## Reflected-power end-point signal of an inductive SF₆ source

### Problem

A model inductive SF₆ etch source presents the series impedance $Z=R+iX$ at its coil terminals. $R$ includes coil loss and plasma loading. At end point the impedance becomes $Z+\Delta Z$, with $\Delta Z=\Delta R+i\,\Delta X$.

| Quantity | Value |
|---|---|
| $R$ | 2 Ω |
| $X$ | 60 Ω |
| $\Delta R$ | 0.05 Ω |
| $\Delta X$ | 0.2 Ω |
| Generator resistance and reference impedance $R_0$ | 50 Ω |
| Forward power $P_f$ | 500 W |

The generator is a fixed emf behind $R_0$. A lossless L network joins it to the coil: a shunt susceptance $B$ across the generator port, then a series reactance $X_s$ to the coil. The network is matched to $Z$ before end point and then held fixed.

Find:

- (a) the reflected power at end point, and the error of its small-change form;
- (b) the complex reflection coefficient $\Gamma$ at the generator port, and the error of its linear form;
- (c) both signals when the impedance has moved by $s\,\Delta Z$ with $s=$ 0.1;
- (d) the formula that recovers $\Delta Z$ from $\Gamma$.

**Conventions.** Time factor $e^{+i\omega t}$, so inductive reactance is positive. Phasors are rms values. With $V$ and $I$ the voltage and the current into the network at the generator port,

$$a=\frac{V+R_0I}{2\sqrt{R_0}},\qquad b=\frac{V-R_0I}{2\sqrt{R_0}},\qquad \Gamma=\frac{b}{a}.$$

Then $|a|^2-|b|^2=\mathrm{Re}(VI^*)$ is the net power into the network. The reflected fraction is $\rho=|\Gamma|^2$.

### Solution

**(a) Reflected power**

*Forward power.* The emf $V_g$ gives $V=V_g-R_0I$, hence $a=V_g/(2\sqrt{R_0})$. So $P_f=|V_g|^2/(4R_0)$ is independent of the load. It is also the generator's available power.

*Source seen by the coil.* Replace generator and network by a Thévenin source $V_T$, $Z_T$.

- Before end point $\Gamma=0$: all of $P_f$ enters the network and, since the network is lossless, reaches $Z$.
- No other load behind the network can receive more than $P_f$, so $Z$ is the load of maximum power.
- By the maximum-power theorem that load is $Z_T^*$. Therefore

$$Z_T=Z^*=R-iX,\qquad P_f=\frac{|V_T|^2}{4R}.$$

*After the change.* The loop impedance is $Z_T+Z+\Delta Z=2R+\Delta Z$. The load power is

$$P_L=\frac{|V_T|^2(R+\Delta R)}{|2R+\Delta Z|^2}
=P_f\,\frac{4R(R+\Delta R)}{|2R+\Delta Z|^2}.$$

Lossless network: $P_L=P_f(1-\rho)$. Use $|2R+\Delta Z|^2=4R^2+4R\,\Delta R+|\Delta Z|^2$:

$$\boxed{\rho=\frac{|\Delta Z|^2}{|2R+\Delta Z|^2}}$$

$X$ has cancelled: the match has tuned it out.

*Numbers.*

- $|\Delta Z|=\sqrt{\Delta R^2+\Delta X^2}=$ 0.206 Ω
- $|2R+\Delta Z|=$ 4.05 Ω
- $\rho=$ 0.258 %
- Reflected power $\rho P_f=$ 1.29 W

*Small-change form.* For $|\Delta Z|\ll 2R$, the leading term is

$$\rho_2=\frac{|\Delta Z|^2}{4R^2},\qquad
\frac{\rho_2}{\rho}-1=\frac{\Delta R}{R}+\frac{|\Delta Z|^2}{4R^2}.$$

Here $\rho_2=$ 0.266 %, which exceeds $\rho$ by 2.77 % of $\rho$.

**(b) Complex reflection coefficient**

*Network elements.* Let $x=X+X_s$ be the net series reactance before end point. The input admittance must equal $1/R_0$:

$$iB+\frac{1}{R+ix}=\frac{1}{R_0}.$$

Real part: $R^2+x^2=RR_0$. Imaginary part: $B=x/(R^2+x^2)$. Since $R<R_0$, a real solution exists; take the positive root:

$$x=\sqrt{R(R_0-R)},\qquad X_s=x-X,\qquad B=\frac{x}{RR_0}.$$

- $x=$ 9.80 Ω
- $X_s=$ −50.2 Ω, negative: a series capacitor
- $B=$ 0.0980 Ω⁻¹, positive: a shunt capacitor

*Reflection.* After the change, $Y=iB+1/(R+ix+\Delta Z)$ and $\Gamma=(1-R_0Y)/(1+R_0Y)$. Insert $R_0B=x/R$ and multiply numerator and denominator by $R+ix+\Delta Z$:

$$\text{numerator}=\frac{R-ix}{R}(R+ix+\Delta Z)-R_0=\frac{R-ix}{R}\,\Delta Z,$$

$$\text{denominator}=\frac{R+ix}{R}(R+ix+\Delta Z)+R_0=\frac{R+ix}{R}\,(2R+\Delta Z).$$

Both lines use $R_0=(R+ix)(R-ix)/R$. Hence

$$\boxed{\Gamma=C\,\frac{\Delta Z}{2R+\Delta Z},\qquad C=\frac{R-ix}{R+ix},\qquad |C|=1}$$

The network contributes a fixed phase factor $C$, and $|\Gamma|^2$ reproduces $\rho$ from (a).

*Linear form.* To first order $\Gamma_1=C\,\Delta Z/(2R)$. Its relative error is

$$\frac{\Gamma_1}{\Gamma}-1=\frac{\Delta Z}{2R}.$$

| | Real part | Imaginary part |
|---|---|---|
| $C$ | −0.920 | −0.392 |
| $\Gamma$ | 0.00550 | −0.0505 |
| $\Gamma_1$ | 0.00810 | −0.0509 |

The magnitude of the relative error is $|\Delta Z|/(2R)=$ 5.15 %.

**(c) Partial change**

Replace $\Delta Z$ by $s\,\Delta Z$:

$$|\Gamma(s)|=\frac{s|\Delta Z|}{|2R+s\,\Delta Z|},\qquad \rho(s)=|\Gamma(s)|^2.$$

| $s$ | $\lvert\Gamma\rvert$ | Reflected power (W) |
|---|---|---|
| 0.1 | 0.00515 | 0.0132 |
| 1 | 0.0508 | 1.29 |

From the full to the partial change, the amplitude falls to 0.101 of its value and the power to 0.0103 of its value. To leading order these factors are $s$ and $s^2$. The complex signal therefore keeps more of an early change than the power signal does.

The plot below shows $|\Gamma(s)|$ and the reflected power against $s$, each divided by its value at $s=1$, with $R=$ 2 Ω, $\Delta R=$ 0.05 Ω and $\Delta X=$ 0.2 Ω held fixed. The amplitude rises almost in proportion to $s$, while the power starts flat and stays below it until the two meet at the full change.

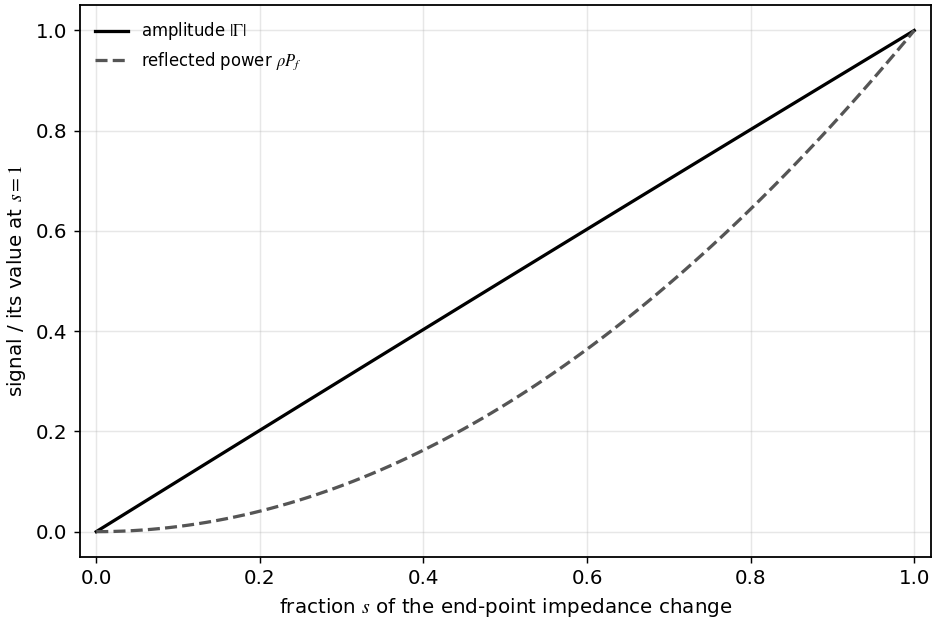

To the same order $\rho$ is unchanged under $\Delta Z\to-\Delta Z$, while $\Gamma$ changes sign. The phase of $\Gamma$ thus carries the direction of the impedance change, which $\rho_2$ lacks.

**(d) Recovering the impedance change**

Set $w=\Gamma/C$. Then $w(2R+\Delta Z)=\Delta Z$, so

$$\Delta Z=\frac{2Rw}{1-w}.$$

*Check.* Take $\Gamma$ directly from the circuit admittance $Y$. The formula returns $\Delta R=$ 0.0500 Ω and $\Delta X=$ 0.200 Ω, the given data.

**Validity.** The results hold for a linear load at one frequency, a lossless network held fixed after a perfect match, and a generator with resistance $R_0$.